Ordering of dissociation pressures and stability of an intermediate phase

1. Premises and definitions

A metal M and a nonmetal X form three solids MX_a, MX_b and MX_c with 0 ≤ a < b < c, where a = 0 denotes the metal itself. The indexes x and y run over a, b and c; each names a phase and gives its number of X atoms per metal atom. Energies of solids are counted per metal atom, k is Boltzmann's constant and T is the temperature. The results hold under three premises.

(i) The solids are line phases. Each has a fixed composition and a Gibbs energy g_x(T) that does not depend on the gas pressure. The Gibbs energy of a mixture of solids is the sum over its parts.

(ii) The solids exchange X with an ideal gas of X₂ at partial pressure p. Its chemical potential per molecule is μ = μ°(T) + kT ln(p/p°), where p° is a fixed reference pressure. Below, ln p stands for ln(p/p°).

(iii) The metal stays in the solids, no further phase forms, and equilibrium is reached.

For y > x, the dissociation pressure p_yx is the pressure at which the reaction

[2/(y − x)] MX_y ⇌ [2/(y − x)] MX_x + X₂   (1)

is in equilibrium, the third solid being left out of account. The enthalpy absorbed in (1), per molecule released, is H_yx. There are two stepwise pressures, p_ba and p_cb, and one direct pressure, p_ca.

Disproportionation of the intermediate phase is the reaction

MX_b → (1 − λ) MX_a + λ MX_c,   λ = (b − a)/(c − a).   (2)

It involves no gas, because (1 − λ)a + λc = b. Its Gibbs energy is

ΔG = (1 − λ)g_a + λg_c − g_b,   (3)

and its enthalpy is ΔH. The phase MX_b is called stable against disproportionation when ΔG > 0.

2. Statement

A. The direct pressure is a weighted geometric mean of the stepwise pressures:

(c − a) ln p_ca = (c − b) ln p_cb + (b − a) ln p_ba.   (4)

This holds whether MX_b is stable or not.

B. The Gibbs energy of disproportionation is

ΔG = [(b − a)(c − b)/(2(c − a))] kT ln(p_cb/p_ba).   (5)

Hence MX_b is stable against disproportionation if and only if p_cb > p_ba.

C. If p_cb > p_ba, the order is p_ba < p_ca < p_cb. The equilibrium solid is then MX_a below p_ba, MX_b between p_ba and p_cb, and MX_c above p_cb. If p_cb < p_ba, the order is p_cb < p_ca < p_ba. The equilibrium solid is then MX_a below p_ca and MX_c above it, and MX_b is the equilibrium solid at no pressure.

D. At a temperature T_e where two of the pressures are equal, all three have a common value p_e, and the three solids can coexist. At any temperature,

kT² d ln(p_cb/p_ba)/dT = H_cb − H_ba = −2(c − a)ΔH/[(b − a)(c − b)].   (6)

If ΔH < 0 at T_e, the intermediate phase is stable just above T_e and unstable just below. If ΔH > 0, the two sides are exchanged.

E. A crystal with three levels, one for each of the compositions Fe, FeO and Fe₃O₄, obeys (4) and (5) at every size. Its FeO level is the most probable one in some range of pressure if and only if p_cb > p_ba. Its mean composition shows the sharp steps of C in the limit of large size.

3. Proof of the general statement

Equilibrium in (1) requires μ = 2(g_y − g_x)/(y − x). With premise (ii),

kT ln p_yx = 2(g_y − g_x)/(y − x) − μ°.   (7)

Proof of A. Multiplying (7) by y − x for the pairs (b, a) and (c, b) gives

(b − a) kT ln p_ba = 2(g_b − g_a) − (b − a)μ°,
(c − b) kT ln p_cb = 2(g_c − g_b) − (c − b)μ°.

In the sum g_b cancels, and the right side becomes 2(g_c − g_a) − (c − a)μ°. By (7) this is (c − a) kT ln p_ca, which proves (4). The weights on the right of (4) add up to the weight on the left, so the choice of p° drops out. Division by c − a gives the equivalent form

ln p_ca = λ ln p_ba + (1 − λ) ln p_cb.   (8)

Proof of B. Since 1 − λ = (c − b)/(c − a), equation (3) can be rearranged to

ΔG = [(b − a)(c − b)/(c − a)] × [(g_c − g_b)/(c − b) − (g_b − g_a)/(b − a)].

By (7), the second bracket is ½kT ln(p_cb/p_ba), in which μ° cancels. This proves (5). The prefactor is positive, so ΔG has the sign of ln(p_cb/p_ba).

The sign of ΔG decides the state of a closed sample of overall composition MX_b. Let a fraction f of its metal atoms be in the intermediate phase. Conservation of X divides the rest between MX_a and MX_c in the ratio (1 − λ) : λ, so the Gibbs energy per metal atom is g_b + (1 − f)ΔG. Its minimum lies at f = 1 for ΔG > 0 and at f = 0 for ΔG < 0.

Proof of C. Because 0 < λ < 1, equation (8) places p_ca strictly between the stepwise pressures whenever these differ. This gives the two orders. A sample open to the gas at fixed T and p minimises its Gibbs energy less the chemical potential of the X that it holds. For a single phase this quantity is, per metal atom,

Φ_x = g_x − xμ/2.

For a mixture it is the mean of the Φ_x weighted with the fractions of metal, which cannot lie below the least Φ_x. The equilibrium solid is therefore the one of least Φ_x. From (7) and premise (ii),

Φ_y − Φ_x = ½(y − x) kT ln(p_yx/p).   (9)

Of any pair, the phase richer in X is thus favoured above p_yx and the poorer phase below it. The phase MX_b lies below MX_a for p > p_ba and below MX_c for p < p_cb.

If p_cb > p_ba, both conditions are met between the two pressures. Below p_ba, which is the least of the three pressures, MX_a lies below both other phases. Above p_cb, which is the greatest, MX_c lies below both. If p_cb < p_ba, every pressure is either below p_ba or above p_cb, so at least one other phase lies below MX_b. The choice is then between MX_a and MX_c, and (9) puts the change at p_ca.

The terms in μ cancel from (1 − λ)Φ_a + λΦ_c − Φ_b, which therefore equals ΔG at every pressure. At p_ca, where Φ_a = Φ_c, this gives Φ_a − Φ_b = ΔG. For ΔG > 0 the direct pressure thus describes a metastable equilibrium, lying ΔG per metal atom above the intermediate phase.

Proof of D. If two pressures in (8) are equal, the third equals them, and by (9) all three Φ_x coincide at that pressure. The Gibbs–Helmholtz relation, applied to each Gibbs energy in (7), gives

kT² d ln p_yx/dT = H_yx.   (10)

This is the first equality in (6). The second follows on dividing (5) by T and using d(ΔG/T)/dT = −ΔH/T². For ΔH < 0 the function ln(p_cb/p_ba) rises through zero at T_e, and B makes MX_b stable on the high side. For ΔH > 0 it falls through zero. Differentiating (4) and using (10) also gives

(c − a)H_ca = (c − b)H_cb + (b − a)H_ba.   (11)

4. The three-level model

Three levels are the fewest that can show the result, since two compositions define a single pressure and admit no disproportionation. Take M = Fe and X = O, with a = 0, b = 1 and c = 4/3, so that λ = 3/4. The reactions (1) are

2 FeO ⇌ 2 Fe + O₂   at p_ba,
2 Fe₃O₄ ⇌ 6 FeO + O₂   at p_cb,
(1/2) Fe₃O₄ ⇌ (3/2) Fe + O₂   at p_ca.

Reaction (2), taken four times, is 4 FeO → Fe + Fe₃O₄, with Gibbs energy 4ΔG. The general statements (4) and (5) predict

p_ca = p_ba^(3/4) p_cb^(1/4),   ΔG = (kT/8) ln(p_cb/p_ba).   (12)

The model is now solved from its statistical weights, without the use of (12).

The crystal. It contains N iron atoms, N being a multiple of 3, and as a whole it occupies one of three levels x. In level x it holds Nx oxygen atoms and has the static energy Nε_x. Its N(1 + x) atoms vibrate as 3N(1 + x) classical harmonic oscillators of a single angular frequency ω_x, expressed as the temperature θ_x = ħω_x/k. The levels Fe, FeO and Fe₃O₄ thus have 3N, 6N and 7N oscillators. The crystal is given no volume and no other degrees of freedom, so its Helmholtz and Gibbs energies are equal. The zeros of energy are fixed by ε_a = 0 and by an O₂ molecule at rest.

The phase-space integral of one classical oscillator, divided by 2πħ, is kT/(ħω_x) = T/θ_x. The partition function of level x and its Gibbs energy per iron atom, −(kT/N) ln Z_x, are therefore

Z_x = exp(−Nε_x/kT) (T/θ_x)^(3N(1 + x)),
g_x = ε_x + 3(1 + x) kT ln(θ_x/T).   (13)

The gas. A molecule is a classical rigid rotor of mass m, rotational temperature θ_r, symmetry number 2 and electronic degeneracy d. Its partition function per unit volume is the translational factor (mkT/(2πħ²))^(3/2) times the internal factor dT/(2θ_r). With the number density p/kT this gives

μ = kT ln(p/p*),   p* = kT (mkT/(2πħ²))^(3/2) × d × T/(2θ_r).   (14)

The pressure scale p* is proportional to T^(7/2).

The weights. In contact with the gas, level x has the grand canonical weight and the probability

w_x = Z_x (p/p*)^(Nx/2),   P_x = w_x/(w_a + w_b + w_c).   (15)

5. Solution in closed form

Dissociation pressures. In the model, p_yx is the pressure at which w_y = w_x, so that (p_yx/p*)^(N(y − x)/2) = Z_x/Z_y. Both sides are N-th powers, and the size of the crystal drops out. Inserting (13) gives

p_ba = p* [θ_b²/(θ_a T)]⁶ exp(2ε_b/kT),
p_cb = p* [θ_c⁷/(θ_b⁶ T)]⁶ exp(6(ε_c − ε_b)/kT),
p_ca = p* [θ_c^(7/4)/(θ_a^(3/4) T)]⁶ exp(3ε_c/(2kT)).   (16)

In the product p_ba^(3/4) p_cb^(1/4), the powers of θ_b are +9 and −9, and the coefficients of ε_b/kT are +3/2 and −3/2. Both parameters of the intermediate level cancel, and what remains is p_ca. This is the first relation in (12).

Disproportionation. The number of oscillators is conserved in (2), since (1/4) × 3 + (3/4) × 7 = 6. The terms in ln T therefore cancel when (13) is put into (3), leaving

ΔG = ΔE + σkT,
ΔE = (3/4)ε_c − ε_b,   σ = (3/4) ln(θ_a θ_c⁷/θ_b⁸).   (17)

The enthalpy of disproportionation is ΔH = ΔE, and its entropy is −kσ. The quotient of the first two lines of (16) is

p_cb/p_ba = (θ_a θ_c⁷/θ_b⁸)⁶ exp((6ε_c − 8ε_b)/kT) = exp(8σ + 8ΔE/kT).   (18)

Comparison of (17) and (18) gives the second relation in (12). No parameter of the gas enters (18), so the order of the pressures is set by the solids alone.

The three pressures meet at

T_e = −ΔE/(kσ),   (19)

provided that ΔE and σ have opposite signs. For ΔE < 0 and σ > 0, the static energy favours disproportionation, while the vibrational entropy favours FeO. The condition σ > 0 means that θ_b lies below the weighted geometric mean θ_a^(1/8) θ_c^(7/8). Since (17) is linear in T, FeO is then stable at every temperature above T_e and unstable at every temperature below it.

Occupation of the intermediate level. From (15) and the definition of the pressures,

w_a/w_b = (p_ba/p)^(N/2),   w_c/w_b = (p/p_cb)^(N/6).   (20)

The FeO level is more probable than both others when both ratios are below 1, that is, for p_ba < p < p_cb. This range exists if and only if p_cb > p_ba, whatever the value of N.

Define u = ln(p/p_ca) and s = NΔG/kT. The relations (12), now established for the model, give p_ca/p_ba = (p_cb/p_ba)^(1/4), p_cb/p_ca = (p_cb/p_ba)^(3/4) and s = (N/8) ln(p_cb/p_ba). The ratios (20) become exp(−s − Nu/2) and exp(−s + Nu/6), and so

P_b = 1/[1 + exp(−s) (exp(−Nu/2) + exp(Nu/6))].   (21)

The sum of the two exponentials in u is convex. Its derivative vanishes where exp(2Nu/3) = 3, that is, at u = (3 ln 3)/(2N), and its value there is 3^(−3/4) + 3^(1/4) = 4 × 3^(−3/4). The greatest probability that any oxygen pressure can give to the FeO level is thus

P_max = 1/[1 + 4 × 3^(−3/4) exp(−NΔG/kT)].   (22)

As N → ∞, P_max tends to 1 for ΔG > 0 and to 0 for ΔG < 0. At ΔG = 0 it is independent of N.

Mean composition. The mean number of oxygen atoms per iron atom is ⟨x⟩ = P_b + (4/3)P_c. Each ratio of two weights is the N-th power of a number that does not depend on N. As N → ∞, a level whose weight exceeds both others therefore takes all the probability. With rising pressure, ⟨x⟩ then steps from 0 to 1 at p_ba and from 1 to 4/3 at p_cb if ΔG > 0. If ΔG < 0, it makes a single step from 0 to 4/3 at p_ca. These are the two sequences of C, and the proof of E is complete.

At the direct pressure, u = 0, the weights are in the ratio exp(−s) : 1 : exp(−s), and

⟨x⟩ = [1 + (4/3) exp(−s)]/[1 + 2 exp(−s)].   (23)

For large N this tends to 1, the FeO plateau, if ΔG > 0. It tends to 2/3, the midpoint of the single step, if ΔG < 0.

6. Numerical example

Classical oscillators enter the partition function through the product of their frequencies, so a spectrum can be replaced by its geometric mean. In a Debye spectrum with Debye temperature θ_D, the fraction of modes in the interval dv of v = θ/θ_D is 3v² dv, with 0 < v < 1. The mean of ln v is ∫₀¹ 3v² ln v dv = −1/3. For the metal level we take the compiled Debye temperature of body-centred cubic iron, θ_D = 470 K (listed by Wikipedia), and set θ_a = θ_D exp(−1/3) = 337 K.

The oxide levels have the assumed parameters ε_b = −2.85 eV, ε_c = −3.95 eV, θ_b = 400 K and θ_c = 550 K, chosen to put T_e near 840 K. The gas has m = 32 amu and the assumed values θ_r = 2 K and d = 3. All results below belong to this model, and the names Fe, FeO and Fe₃O₄ label its three levels.

Equations (17) and (19) give ΔE = −112.5 meV, σ = 1.543 and T_e = 846 K. Table 1 lists the pressures from (16), the ratio of the stepwise pressures, and ΔG from (17).

Table 1. Dissociation pressures and Gibbs energy of disproportionation per iron atom.

T (K) | p_ba (Pa) | p_ca (Pa) | p_cb (Pa) | p_cb/p_ba | ΔG (meV)
700 | 2.86 × 10⁻²⁷ | 1.50 × 10⁻²⁷ | 2.17 × 10⁻²⁸ | 0.0760 | −19.4
840 | 1.25 × 10⁻²⁰ | 1.23 × 10⁻²⁰ | 1.15 × 10⁻²⁰ | 0.913 | −0.821
846 (T_e) | 2.19 × 10⁻²⁰ | 2.19 × 10⁻²⁰ | 2.19 × 10⁻²⁰ | 1 | 0
1000 | 2.40 × 10⁻¹⁵ | 3.86 × 10⁻¹⁵ | 1.60 × 10⁻¹⁴ | 6.68 | 20.5

In the first two rows the order is p_cb < p_ca < p_ba and ΔG is negative. In the third row the pressures meet at p_e = 2.19 × 10⁻²⁰ Pa. In the last row the order is p_ba < p_ca < p_cb and ΔG is positive. For that row the general relations (12) give p_ba^(3/4) p_cb^(1/4) = 3.86 × 10⁻¹⁵ Pa and (kT/8) ln(p_cb/p_ba) = 20.5 meV, equal to the tabulated p_ca and ΔG.

The two stepwise pressures are compared with the direct pressure in the figure, which shows p_ba/p_ca and p_cb/p_ca from (16) between 600 K and 1200 K for the parameters above. The order reverses at T_e = 846 K, and on the logarithmic axis p_cb lies three times as far from p_ca as p_ba does, on the opposite side, as (12) requires. Above T_e, FeO is the equilibrium solid in the wedge between the two curves; below T_e, Fe changes directly to Fe₃O₄ at p_ca.

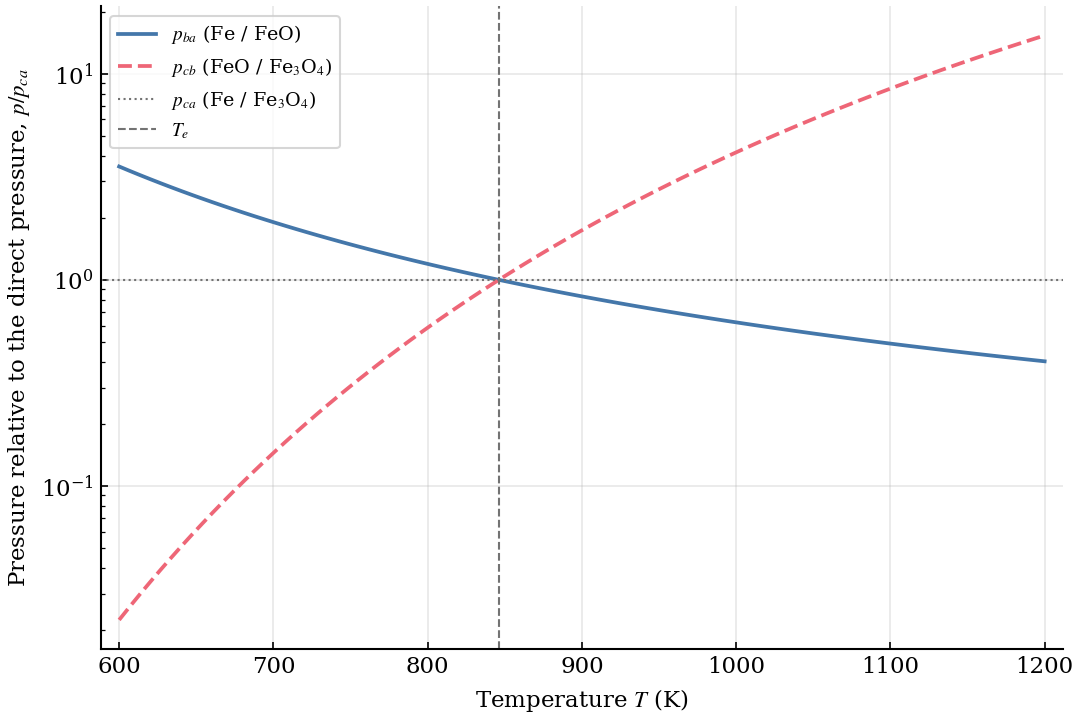

Table 2. Greatest probability P_max of the FeO level, from (22).

N | at 700 K | at T_e | at 1000 K
3 | 0.178 | 0.363 | 0.537
12 | 0.0118 | 0.363 | 0.908
30 | 3.62 × 10⁻⁵ | 0.363 | 0.999

With growing size the FeO level empties below T_e and fills above it. For N = 30, equation (23) gives ⟨x⟩ = 0.6667 at 700 K and ⟨x⟩ = 0.9995 at 1000 K, against the limits 2/3 and 1.

By (19), a change δ in ε_b moves T_e by δ/(kσ). Raising ε_b by 10 meV, which is 0.35 percent of its magnitude, raises T_e by 75 K.

7. Thermal decomposition at fixed oxygen pressure

Each pressure in (16) is a constant times T^(−5/2) times an exponential in 1/T. Equation (10) therefore gives

H_yx = −2(ε_y − ε_x)/(y − x) − (5/2)kT.   (24)

At T_e the values per O₂ molecule are H_ba = 5.52 eV, H_ca = 5.74 eV and H_cb = 6.42 eV. They obey H_ca = (3/4)H_ba + (1/4)H_cb, as (11) requires. The difference H_cb − H_ba = 0.900 eV equals −8ΔE, as (6) requires.

Consider a large crystal heated from 600 K to 1200 K at a fixed pressure p, starting as Fe₃O₄. All three enthalpies are positive in this range, so all three dissociation pressures rise with T.

For p_e < p < p_ba(1200 K), no dissociation pressure reaches p at or below T_e. Above T_e the greatest of them is p_cb, which reaches p first, and Fe₃O₄ decomposes to FeO. The metal appears at the higher temperature where p_ba = p. At p = 1 × 10⁻¹⁵ Pa, the roots of (16) put these two steps at 964 K and 986 K.

For p_ca(600 K) < p < p_e, the direct pressure reaches p below T_e, where FeO is unstable, and Fe₃O₄ decomposes to the metal in one step. On further heating the metal remains the equilibrium solid, because p_ca > p up to T_e and p_ba > p_e > p beyond it. At p = 1 × 10⁻²⁵ Pa, the single step lies at 732 K.